**Sieverts' law with site saturation: the assumption of a fixed solution energy**

Deuterium gas at pressure p and temperature T is in equilibrium with D atoms on the octahedral interstitial sites of nickel. An fcc crystal has one such site per host atom. Each site holds at most one atom, θ is the occupied fraction, and Ω is the host volume per site, so the concentration is c = θ/Ω. The gas is ideal, and the work done by the gas pressure on the solid is left out at first. Under these premises, and with a solution energy that does not depend on θ,

θ/(1 − θ) = √(p/p₀(T)).

The assumption examined here is the last one. Dropping it changes θ at the same order as site saturation does.

**Where the assumption enters**

Energies are counted from the ground state of the D₂ molecule. Let E_s be the energy of one D atom in the vibrational ground state of a site, in an otherwise empty and unloaded crystal, minus half the ground-state energy of D₂. With three equal harmonic quanta ħω, the site has the vibrational partition function

q = (1 − e^(−ħω/kT))⁻³.

For N atoms on N_s sites with fixed E_s and q, the free energy is

F = N(E_s − kT ln q) − kT ln[N_s!/(N!(N_s − N)!)].

Stirling's formula for large N and N_s − N gives the chemical potential

μ_D = E_s − kT ln q + kT ln[θ/(1 − θ)].

The assumption sits in the first term of F, which is linear in N: every atom costs the same energy, however many are already dissolved.

For the gas, μ(D₂) = kT ln[pΛ³/(kT z)], with Λ = h/√(2πmkT) and m the molecular mass. The internal factor is z = [T/(2Θ_r)]/(1 − e^(−ε_v/kT)), with classical rotation of rotational temperature Θ_r and a harmonic vibration of quantum ε_v. The nuclear-spin factors cancel, because that of the molecule is the square of that of the atom. Electronic states are taken as non-degenerate. Equilibrium requires μ_D = μ(D₂)/2, which yields the law above with

p₀ = (kT z/Λ³) e^(2E_s/kT)/q².

For θ ≪ 1 this becomes c = K_s√p, with K_s = 1/(Ω√p₀).

**How dissolved atoms change the solution energy**

A dissolved atom enlarges a free crystal by a volume v. Under an external pressure P its insertion therefore costs an extra Pv. That pressure produces the volume strain ε = −P/κ, where κ is the bulk modulus, so the energy of an atom in a strain ε shifts by −κvε. The octahedral site has cubic symmetry, so there is no linear coupling to shear.

The strain made by the other atoms follows from isotropic elasticity with shear modulus G. Put one atom at the centre of a sphere of radius R and volume V with a free surface. The radial displacement is

u = A/r² + Br.

The first part has zero divergence away from the centre, so in an infinite solid it would not shift the energy of a second atom. The radial stress at the surface is −4GA/R³ + 3κB. It must vanish, hence B = 4GA/(3κR³). The volume change is

v = 4πR²u(R) = 4πA[1 + 4G/(3κ)],

and the volume strain felt by a second atom is

3B = g v/V, with g = 4G/(3κ + 4G).

The same average holds for a source away from the centre. By Betti's reciprocity theorem the total volume change is again v, and the infinite-solid part again contributes 4πA = (1 − g)v. The remainder gv is spread over V. The pair energy is symmetric in the two positions, so its average over a uniformly distributed partner is −κv²g/V for every atom.

Summing over N²/2 pairs, with V = N_sΩ and a uniform distribution of atoms, adds to F the energy

−½N_sλθ², with λ = gκv²/Ω.

Its derivative with respect to N is −λθ. The solution energy is thus E_s − λθ: each dissolved atom makes room for the next.

**The first correction**

Let s = √(p/p₀) and b = λ/kT, with q still independent of θ. Equilibrium now reads

[θ/(1 − θ)] e^(−bθ) = s.

Expanding the left side for small θ gives θ + (1 − b)θ² + … = s. On the branch where θ vanishes with p, inversion gives

θ = s + (b − 1)s² + ….

The term −s² comes from site saturation and the term +bs² from the interaction. For b > 1 the uptake first rises above the dilute law instead of falling below it. Relative to the saturation law with fixed solution energy, the first correction is bs; relative to the dilute law, the net correction is (b − 1)s.

The logarithmic slope shows the same competition:

d ln θ/d ln p = ½/[1/(1 − θ) − bθ] ≈ ½[1 + (b − 1)θ].

With b > 1 the slope starts at ½ and at first increases with pressure.

**Size for deuterium in nickel**

Take T = 800 K and p = 1000 Pa, with a deuterium atomic mass of 2.014 amu. The elastic constants are C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa, compiled room-temperature values listed by Blaschke. The model keeps them unchanged at 800 K. They give κ = (C₁₁ + 2C₁₂)/3 = 186 GPa. The isotropic shear modulus is taken as the Voigt average, G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 93.2 GPa, so that g = 0.400.

The other parameters are assumed:

- Solid: v = 3 Å³, Ω = 11 Å³, E_s = 0.15 eV and ħω = 80 meV.
- Molecule: Θ_r = 44 K and ε_v = 0.37 eV.

The results below are therefore those of the model.

| Quantity | Value |
|---|---|
| p₀ | 2.82 × 10¹³ Pa |
| s, the dilute occupancy | 5.95 × 10⁻⁶ |
| c in the dilute limit | 5.41 × 10¹⁷ cm⁻³ |
| λ | 0.380 eV |
| b = λ/kT | 5.52 |
| Saturation term, −s | −5.95 × 10⁻⁶ |
| Interaction term, +bs | 3.28 × 10⁻⁵ |
| Net relative correction, (b − 1)s | 2.69 × 10⁻⁵ |

The interaction raises the dissolved amount by 0.00328 %. Saturation takes back a smaller part, and the net rise over the dilute law is 0.00269 %. The interaction term is b = 5.52 times the saturation term in magnitude, a ratio that does not depend on pressure.

The net correction climbs above the dilute law as the pressure rises, while the saturation term alone falls below it. Plotted are the first-order corrections to θ, relative to the dilute law, against p at a fixed temperature of 800 K and with the solid and molecular parameters given above. All three curves are steepest at low pressure, because each correction is proportional to √p.

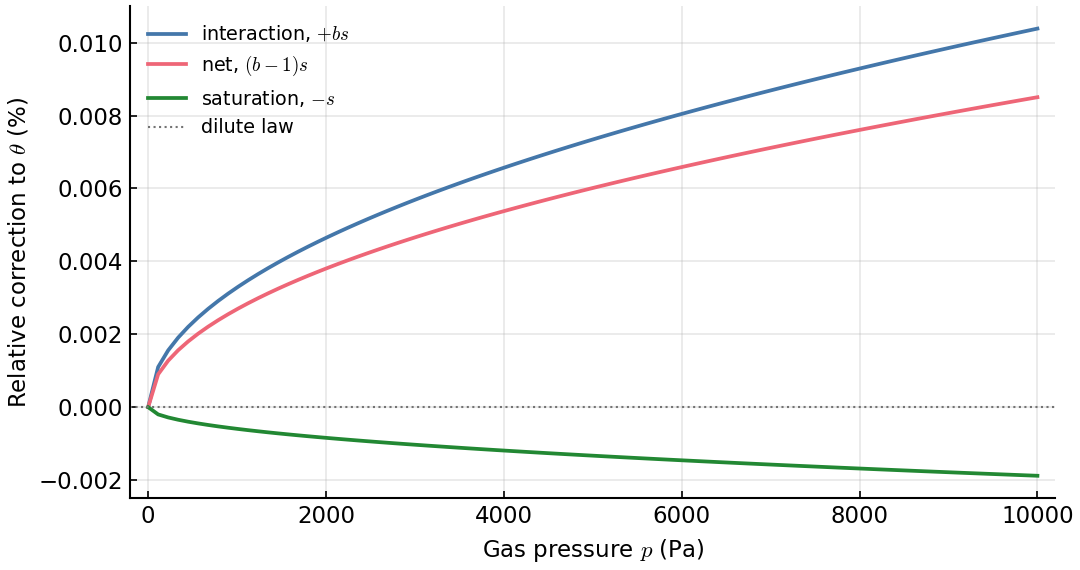

The choice of shear average can be checked with the Reuss form, G = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)]. It gives b = 4.80, and the net correction remains positive. A common factor on all three elastic constants leaves g unchanged and multiplies b by that factor.

The omitted pressure work can be compared directly. It adds pv to the solution energy and lowers θ by the relative amount pv/kT = 2.72 × 10⁻⁷, less than a fiftieth of the net correction. It is proportional to p, whereas (b − 1)s is proportional to √p, so its share shrinks further as the pressure falls.

At this pressure the fixed solution energy thus costs little accuracy in c. Keeping the factor 1 − θ while holding the solution energy fixed, however, gives the first departure from c = K_s√p the wrong sign in this model. A consistent expansion to order p needs both terms.